THE SIGN OF CONVECTION IN AN EXPONENTIALLY FITTED ENERGY FLUX

1. Conventions and data

Lecturer: Let x run from source to drain along the channel of an n-channel MOSFET. One mesh edge joins node 1 at x = 0 to node 2 at x = h. T is the electron temperature, and G is the particle flux density of the electrons, positive when they move toward the drain. κ > 0 is the thermal conductivity of the electron gas, k is the Boltzmann constant and q > 0 is the elementary charge. The energy flux density, positive toward the drain, is modelled as

   S = (5/2) k G T − κ dT/dx.   (1)

On one edge S, G and κ are constant. Heat sources are assigned to the nodes.

Student: My edge belongs to a model silicon channel. I assume an electron density of 10¹⁸ cm⁻³, an assumed drift velocity of 10⁷ cm/s toward the drain, and an assumed κ of 0.05 W/(m K). The exercise gives h = 50 nm, T₁ = 600 K and T₂ = 900 K.

Lecturer: The fluxes and temperatures computed from these data belong to the model. For the fitted formula we need the Bernoulli function

   B(x) = x/(e^x − 1),  B(0) = 1,   (2)

where the value at zero is the limit of the quotient.

2. WRONG ATTEMPT: the convection has the wrong sign

Student: The current solver lists the electric current density on this edge as J = −1.60 × 10¹⁰ A/m². I turned it into a particle flux and inserted it into the fitted formula:

   W1:  G = J/q
   W2:  X′ = 5 k J h/(2 q κ) = −3.45
   W3:  S′ = (κ/h) [B(−X′) T₁ − B(X′) T₂]
   W4:  S′ = −3.14 × 10⁹ W/m²   (wrong)

The prime marks the quantities of this attempt. The minus sign in W4 says that energy flows toward the source.

3. The symptom

Student: Why should that be suspicious? Node 2 is hotter than node 1, so conduction does carry heat toward the source.

Lecturer: Then remove conduction from the test. Give both nodes the same temperature T. Your W3 becomes

   S′ = (κ/h) T [B(−X′) − B(X′)].

The bracket follows from (2). Since B(−x) = x/(1 − e^(−x)) and B(x) = x e^(−x)/(1 − e^(−x)), subtraction gives

   B(−x) − B(x) = x.   (3)

Hence S′ = κ T X′/h = 5 k J T/(2q). At T = 600 K this is −2.07 × 10⁹ W/m².

Student: And what should it be?

Lecturer: A uniform temperature solves (1) with constant S, and the gradient term vanishes. What remains is S = (5/2) k G T. The electrons move toward the drain, so G > 0 and S must be positive: 2.07 × 10⁹ W/m². Your flux has the right magnitude and the opposite sign. No temperature difference is left that could account for it.

Student: Could I have numbered the nodes in the wrong direction?

Lecturer: Reversing the x axis changes the sign of G and of J together. Their ratio stays the same, so the numbering can't repair a wrong ratio.

4. The faulty line

Student: Then the fault must sit in W1, because W2 and W3 only insert its result.

Lecturer: Yes. Each electron carries the charge −q. The electric current density is charge per particle times particle flux density:

   J = −q G,  so  G = −J/q.   (4)

W1 used +q. With (4), the argument of the Bernoulli functions is

   X = 5 k G h/(2κ) = −5 k J h/(2 q κ),   (5)

and therefore X′ = −X.

Student: If I treat holes with the same code, do I keep the minus sign?

Lecturer: A hole carries +q, so for holes J = +q G, and W1 would hold. The form X = 5 k G h/(2κ) serves both carriers, provided that G, κ and T belong to the carrier in question. The charge enters when J is converted to G.

5. The mended derivation

Student: I took W3 on trust. How do I know that the formula itself has no sign error?

Lecturer: Derive it from (1). From the density and velocity, G = n v = 1.00 × 10²⁹ m⁻² s⁻¹. Put a = 5 k G/(2κ), so that X = a h, and divide (1) by −κ:

   dT/dx − a T = −S/κ.

Multiply by e^(−a x). The left side becomes a derivative:

   d/dx [T e^(−a x)] = −(S/κ) e^(−a x).

Integrate from 0 to h, taking G ≠ 0:

   T₂ e^(−X) − T₁ = −(S/(κ a)) (1 − e^(−X)).

Solve for S and replace a by X/h:

   S = (κ/h) X [T₁ − T₂ e^(−X)]/(1 − e^(−X)).

The factor of T₁ is X/(1 − e^(−X)) = B(−X). The factor of T₂ is X e^(−X)/(1 − e^(−X)) = B(X). Thus

   S = (κ/h) [B(−X) T₁ − B(X) T₂].   (6)

For G → 0 both Bernoulli functions tend to 1, and (6) becomes the conduction flux κ (T₁ − T₂)/h.

Student: So W3 has the right form, and I fed it the wrong argument. What are the mended numbers?

Lecturer: X = 3.45, B(−X) = 3.56 and B(X) = 0.113. Equation (6) gives

   S = 2.04 × 10⁹ W/m².

Student: This is positive although the drain-side node is hotter. Can conduction never win?

Lecturer: It can. The numerator T₁ − T₂ e^(−X) is positive when T₂/T₁ < e^X, and for X > 0 the sign of S is the sign of that numerator. Here T₂/T₁ = 1.50 and e^X = 31.6, so convection wins on this edge. A temperature ratio above e^X would turn S toward the source.

6. The maximum principle

Student: I have another objection. My program checked the matrix of the wrong attempt and found all off-diagonal entries negative. Doesn't that vouch for the sign of X?

Lecturer: Let us see what the matrix knows. Take an interior node i with a left edge l and a right edge r, each with its own h, κ and G. Without a heat source the balance is Sᵣ − Sₗ = 0. Inserting (6) on both edges gives

   −(κₗ/hₗ) B(−Xₗ) Tᵢ₋₁
   + [(κₗ/hₗ) B(Xₗ) + (κᵣ/hᵣ) B(−Xᵣ)] Tᵢ
   − (κᵣ/hᵣ) B(Xᵣ) Tᵢ₊₁ = 0.   (7)

For x > 0 the numerator and denominator of B are both positive. For x < 0 both are negative. Together with B(0) = 1 this gives B(x) > 0 for every real x. Both off-diagonal entries in (7) are therefore negative, whatever the mesh spacing and whatever the sign of X.

Student: So replacing X by −X leaves the sign pattern intact.

Lecturer: It does, and that is why your check could not find the slip.

Student: Negative off-diagonal entries alone don't make an M-matrix, though. Where does the rest come from?

Lecturer: From the column sums. Prescribe the temperatures of the two end nodes and move them to the right-hand side. In the column of Tᵢ, the diagonal entry is (κₗ/hₗ) B(Xₗ) + (κᵣ/hᵣ) B(−Xᵣ). The row of node i−1 contributes −(κₗ/hₗ) B(Xₗ), and the row of node i+1 contributes −(κᵣ/hᵣ) B(−Xᵣ). The column sum is zero. If a neighbour is an end node, its row is absent and the column sum is positive.

The transposed matrix is thus diagonally dominant, strictly so in at least one row. All its neighbour couplings are nonzero, so it is irreducible. An irreducibly diagonally dominant matrix with a positive diagonal and non-positive off-diagonal entries is a nonsingular M-matrix, and its inverse has no negative entry. Transposition carries this over to the original matrix. Positive end temperatures and non-negative nodal heat sources then give non-negative temperatures inside.

Student: That is positivity. Where is the maximum principle?

Lecturer: In the row sums. By (3), the three coefficients in (7) add up to

   (κᵣ/hᵣ) Xᵣ − (κₗ/hₗ) Xₗ = (5/2) k (Gᵣ − Gₗ).   (8)

With the same G on both edges the sum is zero. Then (7) makes Tᵢ a weighted mean of Tᵢ₋₁ and Tᵢ₊₁, with positive weights that add up to one. If an interior node holds the largest temperature of the chain, both neighbours must share it, and the argument repeats until it reaches an end node. The maximum is therefore attained at an end. The same reasoning applies to the minimum.

Student: And if generation or recombination makes Gᵣ differ from Gₗ?

Lecturer: The column argument never used equal fluxes, so the M-matrix property stays. The row sum (8) is then nonzero, and the weighted-mean argument no longer applies. The premises of the maximum principle are constant G along the chain, positive κ on every edge and no heat source. κ may differ from edge to edge.

7. Why not simply average the temperature?

Student: I could avoid exponentials. Put (T₁ + T₂)/2 into the convection term of (1) and a difference quotient into the conduction term.

Lecturer: Collect the coefficients of that proposal:

   S_c = (κ/h) [(1 + X/2) T₁ − (1 − X/2) T₂].   (9)

In the balance of an interior node, the coupling to the drain-side neighbour is −(κ/h)(1 − X/2). It turns positive when X > 2, that is, when h > 4κ/(5 k G) = 29.0 nm. Your edge is longer than that.

Student: What does that do to a temperature?

Lecturer: Join two edges like yours, each of length h, and hold the ends at 600 K on the source side and 900 K on the drain side. Balance (7) for the middle node, with equal edges and B(−X) = e^X B(X), gives

   T_m = (e^X T₁ + T₂)/(e^X + 1) = 609.2 K.   (10)

The averaged flux (9) gives instead

   T_c = [(1 + X/2) T₁ + (1 − X/2) T₂]/2 = 491.1 K.

This lies below both end temperatures, although the chain contains no heat sink. The fitted value lies between them.

8. The size of the error

Student: Now put a number on my slip. Is it a small correction on a short edge?

Lecturer: Insert X′ = −X into W3 and subtract (6):

   S′ − S = (κ/h) {[B(X) − B(−X)] T₁ − [B(−X) − B(X)] T₂}.

Identity (3) turns both brackets into multiples of X:

   S′ − S = −(κ/h) X (T₁ + T₂) = −(5/2) k G (T₁ + T₂).   (11)

The spacing h has cancelled. At fixed nodal temperatures, a shorter edge leaves the error of the flux unchanged.

For your edge:

   correct flux S:   2.04 × 10⁹ W/m²
   wrong flux S′:    −3.14 × 10⁹ W/m²
   error S′ − S:     −5.18 × 10⁹ W/m²

The magnitude of the error is 2.54 times the correct flux, and the direction of the energy flow is reversed.

Student: Perhaps the solved temperatures suffer less, since the wrong matrix still obeys the maximum principle.

Lecturer: Test it on the two-edge chain. Replacing X by −X in (10) gives

   T_m′ = (T₁ + e^X T₂)/(e^X + 1) = 890.8 K   (wrong).

The difference from the correct value is

   T_m′ − T_m = (T₂ − T₁) tanh(X/2) = 282 K.   (12)

Both values lie between the end temperatures, so the maximum principle accepts both. The correct one stays close to the source-side temperature, because the electrons arrive from there: by (10), the upstream node has e^X times the weight of the downstream node. Your slip exchanges these weights.

How do the three middle-node temperatures depend on the length h of the two equal edges? The curves show T_m, T_m′ and T_c with the ends held at 600 K and 900 K and with G and κ as on your edge. From a common value at h = 0, T_m and T_m′ move toward opposite end temperatures without leaving the interval between them, while T_c drops below T₁ once h exceeds 29.0 nm.

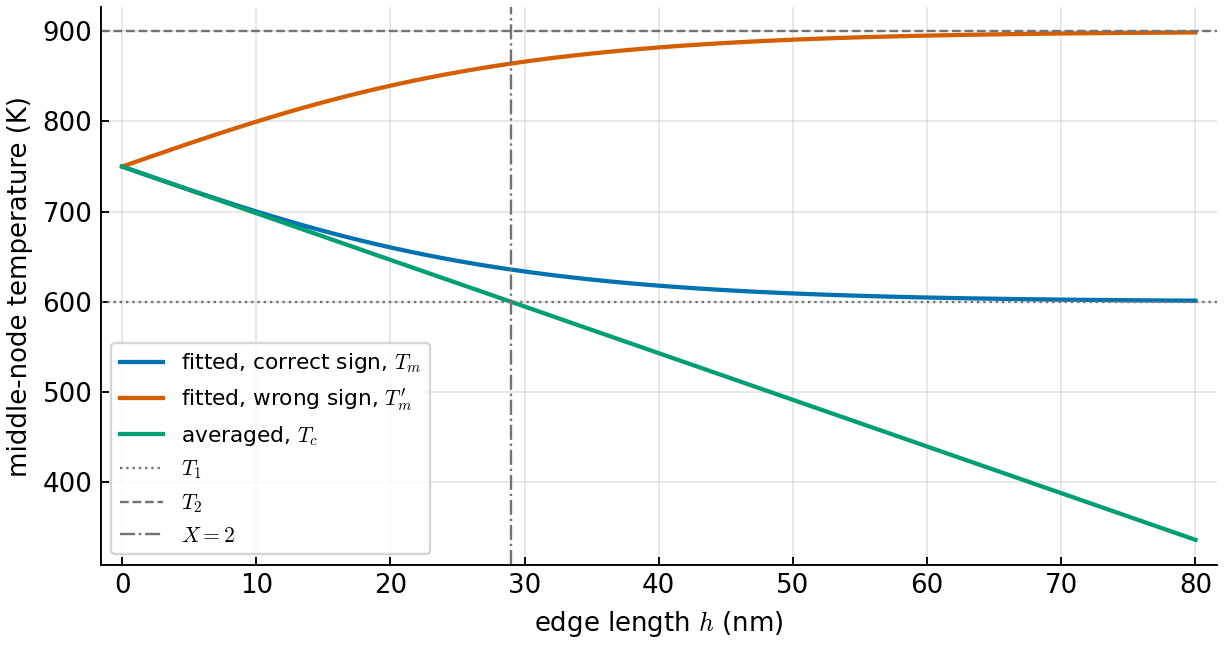

Student: Would a finer mesh on the same chain pull the wrong value back?

Lecturer: No. Formula (6) came from integrating (1) without approximation, for constant S, G and κ. A source-free chain built from it therefore reproduces the solution of (1) at its nodes for any subdivision. With X′ in place of X, the chain reproduces at its nodes the solution of

   S = −(5/2) k G T − κ dT/dx,

which describes electrons convecting energy against their own motion. Dividing each of the two edges in half leaves T_m at 609.2 K and T_m′ at 890.8 K.

Student: Then the test to keep is the one with equal temperatures.

Lecturer: Yes. Set T₁ = T₂ = T and require S = (5/2) k G T, with G = −J/q for electrons. This condition fixes the sign of X, which the sign pattern of the matrix leaves open.